# Trace formula for a one-dimensional well: two independent derivations, for image-potential states on Cu(100)?

**Question.** I describe an electron in front of a Cu(100) surface by its image potential and a reflecting surface. The motion along the normal is a one-dimensional bound problem, and I want its level density written in terms of the classical orbit:

$$
g(E)=\frac{T(E)}{2\pi\hbar}\left\{1+2\sum_{r=1}^{\infty}\cos\left[r\left(\frac{S(E)}{\hbar}-\frac{\mu\pi}{2}\right)\right]\right\}.
$$

Can this be derived in two different ways, so that the second doesn't start from the quantisation rule? What does each derivation assume, and which $\mu$ belongs to the image potential?

---

**Answer.** The first route below applies Poisson summation to a known spectrum. The second reads the level density from the Wronskian of two wave functions and obtains the quantisation rule as a by-product. For the image potential $\mu=4$, and the formula then holds as an identity for all $E<0$.

## Conventions and model

- $g(E)=\sum_n\delta(E-E_n)$ counts the levels of the motion along the normal $z$, for one spin orientation and zero momentum parallel to the surface.
- $S(E)=\oint p\,dz$ is the action of one full round trip, and $T(E)$ is its duration.
- There is one classically allowed interval at each energy considered. The levels are numbered $n=0,1,2,\dots$
- $\mu=\mu_L+\mu_R$ is the sum of the reflection indices of the two ends. They are defined in route 2.

Differentiating $S=2\int p\,dz$ gives

$$
\frac{dS}{dE}=2\int\frac{\partial p}{\partial E}\,dz=2\int\frac{dz}{v}=T .
$$

The limits of integration add nothing, because $p=0$ at a soft turning point and a wall doesn't move with $E$.

The model of the surface is a perfect conductor filling $z<0$, with an impenetrable wall at $z=0$. The electron, of free mass $m$, has

$$
V(z)=-\frac{A}{z},\qquad A=\frac14\,\frac{e^2}{4\pi\varepsilon_0},\qquad \psi(0)=0 .
$$

Energies are measured from the vacuum level, and $E=-\varepsilon$ with $\varepsilon>0$. The outer turning point is $z_t=A/\varepsilon$. With $z=z_t\sin^2 t$,

$$
S=2\sqrt{2m\varepsilon}\int_0^{z_t}\sqrt{\frac{z_t}{z}-1}\;dz
=2\sqrt{2m\varepsilon}\;z_t\int_0^{\pi/2}2\cos^2 t\,dt
=\pi A\sqrt{\frac{2m}{\varepsilon}} ,
$$

and, since $dE=-d\varepsilon$,

$$
T=\frac{dS}{dE}=\frac{\pi A}{\varepsilon}\sqrt{\frac{m}{2\varepsilon}} .
$$

## Route 1: Poisson summation over the levels

**Step 1: the spectrum.** Start from the quantisation rule

$$
S(E_n)=2\pi\hbar\left(n+\frac{\mu}{4}\right),\qquad n=0,1,2,\dots
$$

and define a continuous quantum number

$$
x(E)=\frac{S(E)}{2\pi\hbar}-\frac{\mu}{4},\qquad \frac{dx}{dE}=\frac{T(E)}{2\pi\hbar}>0 .
$$

The levels are the energies at which $x(E)$ is a non-negative integer.

**Step 2: a test function.** Let $\varphi(E)$ be smooth and vanish outside a closed, bounded energy interval on which $S$ is smooth and $x>-1$. Because $x(E)$ increases, it can be inverted to $E(x)$. Put $f(x)=\varphi(E(x))$. This function vanishes at every negative integer, so the sum over levels may be extended to all integers:

$$
\int g(E)\varphi(E)\,dE=\sum_{n=0}^{\infty}\varphi(E_n)=\sum_{n=-\infty}^{\infty}f(n).
$$

**Step 3: Poisson summation.** For a smooth $f$ of bounded support,

$$
\sum_{n=-\infty}^{\infty}f(n)=\sum_{r=-\infty}^{\infty}\int f(x)\,e^{2\pi i r x}\,dx .
$$

This follows from the Fourier series of the periodic function $F(y)=\sum_n f(y+n)$. Its coefficients are $\int_0^1F(y)e^{-2\pi i r y}dy=\int f(x)e^{-2\pi i r x}dx$. Setting $y=0$ and renaming $r\to-r$ gives the stated sum.

**Step 4: back to energy.** Substituting $dx=(T/2\pi\hbar)\,dE$,

$$
\int g\,\varphi\,dE=\int\varphi(E)\,\frac{T(E)}{2\pi\hbar}\sum_{r=-\infty}^{\infty}e^{2\pi i r x(E)}\,dE ,
$$

where the sum over $r$ is taken after the integration. The terms $r$ and $-r$ combine to a cosine, and $2\pi r x=r(S/\hbar-\mu\pi/2)$. Since $\varphi$ is arbitrary within the stated class,

$$
\boxed{\,g(E)=\frac{T}{2\pi\hbar}\left\{1+2\sum_{r=1}^{\infty}\cos\left[r\left(\frac{S}{\hbar}-\frac{\mu\pi}{2}\right)\right]\right\}\,}
$$

as an equality of distributions. ∎

**The image potential in this route.** The Schrödinger equation with $V=-A/z$ and $\psi(0)=0$ is the radial equation of a hydrogen atom at zero angular momentum, with coupling $A$. Its levels are

$$
\varepsilon_N=\frac{mA^2}{2\hbar^2N^2},\qquad N=1,2,3,\dots
$$

Inserting them in $S$ gives $S=2\pi\hbar N$. With $N=n+1$ this is the quantisation rule with $\mu=4$. Also $S>0$ for all $E<0$, hence $x>-1$, and the boxed formula holds on the whole range $E<0$.

## Route 2: the phase of a Wronskian

This route doesn't use the quantisation rule or Poisson summation.

**Step 1: a function that vanishes at the levels.** Let $u_L(z;E)$ solve the Schrödinger equation and satisfy the boundary condition at the left end. Let $u_R(z;E)$ do the same at the right end. Choose both real for real $E$ and analytic in $E$. Their Wronskian

$$
W(E)=u_Lu_R'-u_L'u_R
$$

doesn't depend on $z$. It vanishes when $u_R=c\,u_L$, which is the condition for a bound state.

The zeros are simple. Differentiating the Schrödinger equation with respect to $E$ gives, for either solution,

$$
\frac{d}{dz}\left(u\,\partial_Eu'-u'\,\partial_Eu\right)=-\frac{2m}{\hbar^2}u^2 .
$$

Integrate this for $u_L$ from the left end to $z$, and for $u_R$ from $z$ to the right end. The bracket vanishes at the outer ends, by decay or by boundary values independent of $E$. At a level the two pieces add to

$$
\frac{dW}{dE}=\frac{2mc}{\hbar^2}\int u_L^2\,dz\neq0 .
$$

Near the levels of any bounded interval containing finitely many of them, therefore, $W'(E)/W(E)=\sum_n(E-E_n)^{-1}$ plus a function that is analytic and real on the real axis. With $-\frac1\pi\,\mathrm{Im}\,(E-E_n+i0)^{-1}=\delta(E-E_n)$,

$$
g(E)=-\frac1\pi\,\mathrm{Im}\,\frac{d}{dE}\ln W(E+i0).
$$

A factor of $W$ that is analytic, real and free of zeros on the real interval doesn't contribute.

**Step 2: semiclassical waves.** Let $k=p/\hbar$. Between the end regions the WKB solutions are

$$
u_L=\frac{C_L}{\sqrt k}\sin a(z),\qquad a=\int_{z_L}^{z}k\,dz'+\frac{\pi}{2}-\frac{\mu_L\pi}{4},
$$

$$
u_R=\frac{C_R}{\sqrt k}\sin b(z),\qquad b=\int_{z}^{z_R}k\,dz'+\frac{\pi}{2}-\frac{\mu_R\pi}{4}.
$$

The local solution at each end fixes its index:

- **Soft turning point.** The potential is linear there, and the decaying solution is $\mathrm{Ai}(-s)$, with $s$ the scaled distance into the allowed region. Its large-$s$ form is proportional to $s^{-1/4}\sin(\tfrac23s^{3/2}+\tfrac{\pi}{4})$, and $\tfrac23s^{3/2}=\int k\,dz$. Hence $\mu_i=1$.
- **Hard wall with a finite potential beside it.** The wave is $\sin\int k\,dz$. Hence $\mu_i=2$.
- **Hard wall with $-A/z$ beside it.** Near $z=0$ the equation is $\psi''+(q/z)\psi=0$ with $q=\frac{2m}{\hbar^2}A$. The solution that vanishes at the wall is $\sqrt z\,J_1(2\sqrt{qz})$, and $\int_0^zk\,dz'=2\sqrt{qz}$. Since $J_1(y)$ tends to $\sqrt{2/\pi y}\,\sin(y-\tfrac{\pi}{4})$, $\mu_i=3$.

The image potential has the third kind of end on the left and the first on the right, so $\mu=3+1=4$.

**Step 3: the Wronskian.** The derivatives of $1/\sqrt k$ cancel in $W$. With $a'=k$ and $b'=-k$,

$$
W=-C_LC_R(\sin a\cos b+\cos a\sin b)=-C_LC_R\sin\Theta,
$$

$$
\Theta(E)=a+b=\frac{S}{2\hbar}+\pi-\frac{\mu\pi}{4}.
$$

The factor $C_LC_R$ is taken as real, analytic and non-zero, so it drops out of $g$.

**Step 4: expansion in round trips.** Since $d\Theta/dE=T/2\hbar$,

$$
g(E)=-\frac{T}{2\pi\hbar}\,\mathrm{Im}\cot\Theta(E+i0).
$$

As $T>0$, a small positive imaginary part of $E$ gives $\Theta$ a positive imaginary part. Then $|e^{2i\Theta}|<1$, and the geometric series converges:

$$
\cot\Theta=-i\,\frac{1+e^{2i\Theta}}{1-e^{2i\Theta}}=-i\left[1+2\sum_{r=1}^{\infty}e^{2ir\Theta}\right].
$$

Because $2\Theta=S/\hbar-\mu\pi/2+2\pi$, taking the imaginary part and letting that of $E$ go to zero gives the boxed formula again. ∎

The factor $e^{2i\Theta}$ is the phase gained in one round trip, reflections included. Its $r$-th power is the $r$-th repetition of the orbit. The poles of $\cot\Theta$ lie at integer $\Theta/\pi$, which is the quantisation rule that route 1 took as its start.

**The image potential without WKB.** Put $\kappa=\sqrt{2m\varepsilon}/\hbar$ and $\nu=mA/(\hbar^2\kappa)=S/2\pi\hbar$. The decaying solution is

$$
u_R=z\,e^{-\kappa z}\,U(1-\nu,\,2,\,2\kappa z),
$$

with $U$ the Tricomi function. Normalise the other solution by $u_L(0)=0$, $u_L'(0)=1$. As $y\to0$, $y\,U(1-\nu,\,2,\,y)\to1/\Gamma(1-\nu)$, and $u_Lu_R'\to0$ at the wall. Therefore

$$
W=-u_R(0)=-\frac{1}{2\kappa\,\Gamma(1-\nu)}=-\frac{\Gamma(\nu)}{2\pi\kappa}\,\sin\frac{S}{2\hbar},
$$

by the reflection formula of the gamma function. For $E<0$ the prefactor is real, analytic and non-zero. Step 4 then applies with $\Theta=S/2\hbar$, and no semiclassical approximation remains.

## Reading the two parts

**The smooth term.** $S(E)$ is the phase-space area enclosed by the orbit. One state per area $2\pi\hbar$ gives the density $T/2\pi\hbar$, which is the Thomas–Fermi term.

**The harmonic oscillator.** Here $S=2\pi E/\omega$, $T=2\pi/\omega$ and $\mu=2$. The rule gives $E_n=\hbar\omega(n+\tfrac12)$, the true spectrum, so the formula is exact for $E>0$. As a check, multiply it by $e^{-\tau E}$ and integrate over $E>0$. With $y=\tau\hbar\omega/2$ the result is

$$
\frac1{2y}+\sum_{r=1}^{\infty}\frac{(-1)^r\,y}{y^2+\pi^2r^2}=\frac{1}{2\sinh y},
$$

which is the partition function $\sum_ne^{-\tau E_n}$.

**Finitely many repetitions.** Stopping at $r=R$ replaces the braces by

$$
1+2\sum_{r=1}^{R}\cos(2\pi r x)=\frac{\sin[(2R+1)\pi x]}{\sin\pi x}.
$$

This has height $2R+1$ at each integer $x$, and its nearest zeros lie $1/(2R+1)$ to either side. Its integral over one unit of $x$ is 1, so one state per unit of $x$ is kept at any $R$.

## Numbers for Cu(100)

The work function of Cu(100) is 4.73 eV (compiled value, Patra 2017). It places the vacuum level above the Fermi level, so the model level $N$ lies at $\Phi-\varepsilon_N$ above the Fermi level. The period is evaluated at the level.

| $N$ | $\varepsilon_N$ (eV) | $\Phi-\varepsilon_N$ (eV) | $T$ (fs) |
|---|---|---|---|
| 1 | 0.850 | 3.88 | 2.43 |
| 2 | 0.213 | 4.52 | 19.5 |
| 3 | 0.0945 | 4.64 | 65.7 |
| 4 | 0.0531 | 4.68 | 156 |

At $N=3$ the smooth term is 15.9 states per eV. Keep $R=$ 5 repetitions. The zeros on either side of this peak are then at $\nu=3\pm1/(2R+1)$, which are 11.5 meV apart in energy. The longest orbit retained at the level lasts $RT=$ 328 fs.

How does a level emerge from the smooth term as repetitions of the orbit are added? The level density of the image potential is plotted around $N=3$, with the sum stopped at $R=1$ and at $R=$ 5, beside the smooth term alone. The broad hump for $R=1$ becomes a tall, narrow peak at the level for $R=$ 5, with smaller oscillations on both sides that also take negative values.

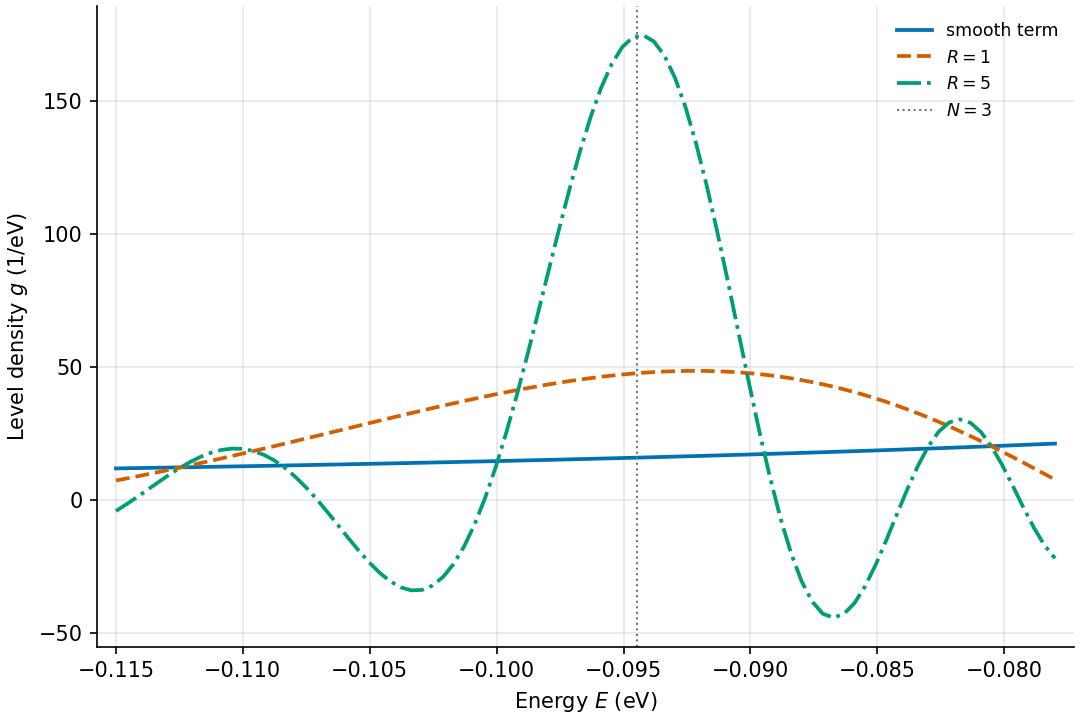

## What each route assumes

**Route 1** assumes:

1. The quantisation rule, with a constant $\mu$ on the interval considered.
2. A smooth $S(E)$ with $T>0$, so that levels and integers correspond one to one.
3. $x(E)>-1$, so that the negative integers in Poisson's sum add no false levels.

It needs no wave function. Any error in the level positions comes from the rule, since the summation is an identity.

**Route 2** assumes:

1. A bound one-dimensional problem whose two end conditions define $u_L$ and $u_R$.
2. WKB waves that match the local solutions at both ends, with constant indices and a real, analytic, non-zero $C_LC_R$.
3. That the resulting $W$ may be continued to energies slightly above the real axis, with $T>0$.

It needs no prior knowledge of the levels. For the image potential the second assumption is replaced by the Tricomi solution.

Both routes treat $g$ as a distribution: smooth in energy first, then sum over all repetitions.